# Noise temperature of hot electrons in an InGaAs HEMT channel

## Problem

A uniform stretch of an InGaAs high-electron-mobility transistor (HEMT) channel has lattice temperature $T$ = 300 K and longitudinal field $E$ = 2 kV/cm. Represent it by a model in which the field drives electrons from a fast state 1 into a slow state 2. Every value in the table is assumed, so the results describe the model and not the material.

| Assumed parameter | Value |
|---|---|
| Length $L$ | 10 µm |
| Width $W$ | 100 µm |
| Sheet density $n_s$ | 10¹¹ cm⁻² |
| Fast-state mobility $\mu_1$ | 10000 cm²/(V s) |
| Slow-state mobility $\mu_2$ | 1000 cm²/(V s) |
| Transfer field $E_0$ | 5 kV/cm |
| Return time $\tau_0$ | 2 ps |

Here $q>0$ is the elementary charge and $k$ is Boltzmann's constant. Velocities are positive along the electron drift, current is positive along the field, and spectral densities are one-sided. The premises are:

1. A fixed number $N=n_sWL$ of nondegenerate electrons move independently in a steady state. Field and density are uniform; contact effects and space-charge fluctuations are left out.
2. The velocity correlation time is short compared with the transit time and with $1/(2\pi f)$, where $f$ is the frequency. The channel is treated as a pure conductance at this frequency.
3. An electron jumps at random from state 1 to state 2 at the rate $r/\tau_0$, with $r=(E/E_0)^2$, and returns at the rate $1/\tau_0$.
4. In state $i$ its velocity is $\mu_iE$ plus white noise with correlation $2D_i\delta(s)$ at time lag $s$, where $D_i=\mu_ikT/q$. This noise has zero mean for any history of jumps.

**(a)** Derive the longitudinal noise temperature $T_n$ in terms of the diffusion coefficient and the mean drift velocity $v(E)$.

**(b)** Evaluate $T_n$ and the available noise power in a band $\Delta f$ = 1 MHz at $f$ = 1 GHz.

**(c)** Find the zero-field limit, and the field up to which $T_n$ stays defined as the bias is raised.

## Solution

### Step 1. Current and conductance

Hold the voltage $V=EL$ fixed. The power $Vi$ from the source equals the power $\sum_j qEv_j$ that the field delivers to the electrons, so

$$i(t)=\frac{q}{L}\sum_{j=1}^{N}v_j(t),\qquad I=\langle i\rangle=\frac{qN}{L}\,v(E).$$

> **Predict.** A small signal rides on the bias. Does it see the chord mobility $\mu_c=v/E$ or the differential mobility $\mu_d=dv/dE$?

A small voltage change $dV$ changes the field by $dV/L$, so the signal sees the slope:

$$G=\frac{dI}{dV}=\frac{qN\mu_d}{L^2}.$$

### Step 2. Current noise

Let $C(s)=\langle\delta v(t)\,\delta v(t+s)\rangle$ be the correlation of one electron's longitudinal velocity about its mean. Its displacement $\delta z$ from the mean position is the time integral of $\delta v$, and therefore

$$\langle\delta z^2\rangle=\int_{-t}^{t}(t-|s|)\,C(s)\,ds.$$

At long times this grows as $2Dt$, which defines the longitudinal diffusion coefficient

$$D=\frac12\int_{-\infty}^{\infty}C(s)\,ds.$$

> **Predict.** How is the low-frequency velocity spectrum related to $D$? Does the current spectrum grow as $N$ or as $N^2$?

The Wiener–Khinchin theorem gives

$$S_v(f)=2\int_{-\infty}^{\infty}C(s)\cos(2\pi fs)\,ds.$$

Under premise 2 the cosine is replaced by 1, so $S_v=4D$. Independent electrons have no cross-correlations, so their $N$ spectra add:

$$S_I=\frac{q^2}{L^2}\,NS_v=\frac{4q^2ND}{L^2}.$$

### Step 3. Available power

The noise temperature is defined by writing the available noise power as $kT_n\Delta f$. For small signals the channel is a current source of spectral density $S_I$ in parallel with $G$. A load conductance $G_L$, coupled so that it leaves the bias unchanged, receives

$$P=S_I\,\Delta f\,\frac{G_L}{(G+G_L)^2}.$$

> **Predict.** Which load takes the most power? Will $N$ and $L$ survive in $T_n$?

The derivative with respect to $G_L$ is proportional to $(G-G_L)/(G+G_L)^3$. For $G>0$, the stability condition used here, the maximum lies at $G_L=G$ and equals $S_I\Delta f/(4G)$. The factor $N/L^2$ cancels between $S_I$ and $G$, leaving the answer to (a):

$$\boxed{T_n=\frac{S_I}{4kG}=\frac{qD(E)}{k\,\mu_d(E)}}$$

This result rests on premises 1 and 2 and on $\mu_d>0$. Premises 3 and 4 now supply $\mu_d$ and $D$.

### Step 4. Mobilities of the model

The probabilities $p_1$ and $p_2=1-p_1$ of the two states obey

$$\frac{dp_2}{dt}=\frac{r(1-p_2)-p_2}{\tau_0}.$$

The steady values are $p_1=1/(1+r)$ and $p_2=r/(1+r)$, and a deviation from them decays with time constant $\tau=\tau_0/(1+r)$. At the given field $r$ = 0.160, $p_2$ = 0.138 and $\tau$ = 1.72 ps.

> **Predict.** Raising the field speeds up both states but also moves electrons into the slow one. Is $\mu_d$ above or below $\mu_c$?

The mean velocity is $v=(p_1\mu_1+p_2\mu_2)E$. Differentiating with $E\,dr/dE=2r$ gives

$$\mu_c=\frac{\mu_1+\mu_2r}{1+r},\qquad \mu_d=\mu_c-\frac{2r(\mu_1-\mu_2)}{(1+r)^2}.$$

The transfer puts $\mu_d$ below $\mu_c$. Numerically, $\mu_c$ = 8759 cm²/(V s) and $\mu_d$ = 6618 cm²/(V s), which is positive as required.

The drift velocity is 1.75 × 10⁷ cm/s and the transit time $L/v$ is 57.1 ps. The ratios $\tau v/L$ = 0.030 and $2\pi f\tau$ = 0.011 are both small, as premise 2 demands.

### Step 5. Diffusion in the model

> **Predict.** Is $D$ just the weighted average of $D_1$ and $D_2$?

It is larger, because random jumps between two drift velocities also spread the electrons. A variable that takes the values $\mu_1E$ and $\mu_2E$ with probabilities $p_1$ and $p_2$ has variance $p_1p_2(\mu_1-\mu_2)^2E^2$. Its conditional mean is linear in the occupation probabilities, so its correlation decays with the same time constant $\tau$. By premise 4 it is uncorrelated with the white noise. Hence

$$C(s)=2(p_1D_1+p_2D_2)\,\delta(s)+p_1p_2(\mu_1-\mu_2)^2E^2e^{-|s|/\tau}.$$

Half the integral over $s$ gives a thermal part and a transfer part:

$$D=D_{\rm th}+D_{\rm tr},\qquad D_{\rm th}=\frac{kT}{q}\mu_c,\qquad D_{\rm tr}=p_1p_2(\mu_1-\mu_2)^2E^2\tau.$$

With units:

- $D_{\rm th}$ = (0.02585 V) × (8759 cm²/(V s)) = 226.4 cm²/s.
- $D_{\rm tr}$ = 0.119 × (1.80 × 10⁷ cm/s)² × (1.72 × 10⁻¹² s) = 66 cm²/s.

Their sum is $D$ = 293 cm²/s.

### Step 6. The numbers for (b)

The ratio $D/\mu_d$ has the unit (cm²/s)/(cm²/(V s)) = V and equals 0.04425 V. Dividing by $k/q$ gives

$T_n$ = (0.04425 V)/(8.617 × 10⁻⁵ V/K) = **513 K**.

For the circuit, $N$ = 1.00 × 10⁶ electrons give $G$ = 1.06 mS and $S_I$ = 3.01 × 10⁻²³ A²/Hz. The available power is

$kT_n\Delta f$ = **7.09 × 10⁻¹⁵ W**.

> **Predict.** Does the excess over the lattice temperature come from extra diffusion or from the reduced slope?

Both contribute, as the factored form shows:

$$\frac{T_n}{T}=\frac{\mu_c}{\mu_d}\left(1+\frac{D_{\rm tr}}{D_{\rm th}}\right).$$

The slope factor is 1.32 and the diffusion factor is 1.29. Putting $\mu_c$ in place of $\mu_d$ would drop the first factor and give 388 K. Since $\mu_1>\mu_2$, each factor exceeds 1 at any nonzero field with $\mu_d>0$, so in this model $T_n>T$ at all such fields.

### Step 7. The limits for (c)

> **Predict.** What does $T_n$ become at zero field, and what happens when $v(E)$ flattens?

In equilibrium, electrons in a slowly varying potential energy $U(z)$ have the Boltzmann density $n\propto e^{-U/kT}$. With low-field mobility $\mu$, their flux must vanish:

$$-\frac{\mu}{q}\,n\frac{dU}{dz}-D\frac{dn}{dz}=n\frac{dU}{dz}\left(\frac{D}{kT}-\frac{\mu}{q}\right)=0.$$

This is the Einstein relation $D=\mu kT/q$. At zero field $\mu_d=\mu$, so $T_n=T$ and $S_I=4kTG$, which is Nyquist's formula. The model agrees: as $E\to0$, $D_{\rm tr}$ vanishes and both mobilities tend to $\mu_1$.

For the upper limit, write the differential mobility over a common denominator:

$$\mu_d=\frac{\mu_2r^2+(3\mu_2-\mu_1)r+\mu_1}{(1+r)^2}.$$

The numerator first vanishes at $r_c$ = 2, that is, at $E_c=E_0\sqrt{r_c}$ = **7.07 kV/cm**. As $E$ approaches $E_c$ from below, $S_I$ stays finite and positive while $G$ tends to zero, so $T_n$ diverges. Just above $E_c$ the conductance is negative, the load power of Step 3 grows without bound as $G_L\to-G$, and no available power exists to define $T_n$.

The steep rise of $T_n$ at the right of the plot, where the field axis ends just below $E_c$, comes from the slope factor $\mu_c/\mu_d$; the diffusion factor stays finite. The curves show $T_n$ and the temperature that each factor of Step 6 would give alone, with $T$ = 300 K and the assumed parameters held fixed. All three start from $T$ at zero field, and the two factors stay comparable up to about $E_0$ = 5 kV/cm.

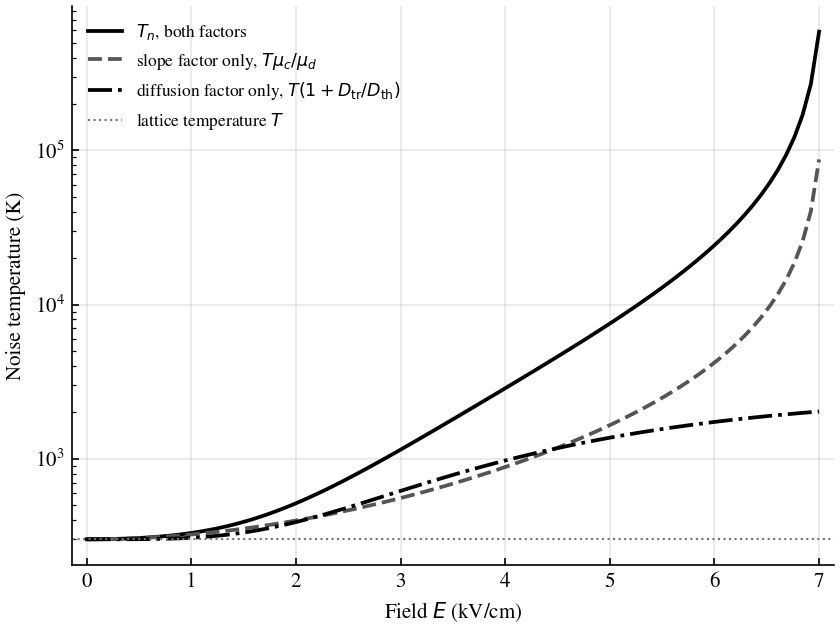

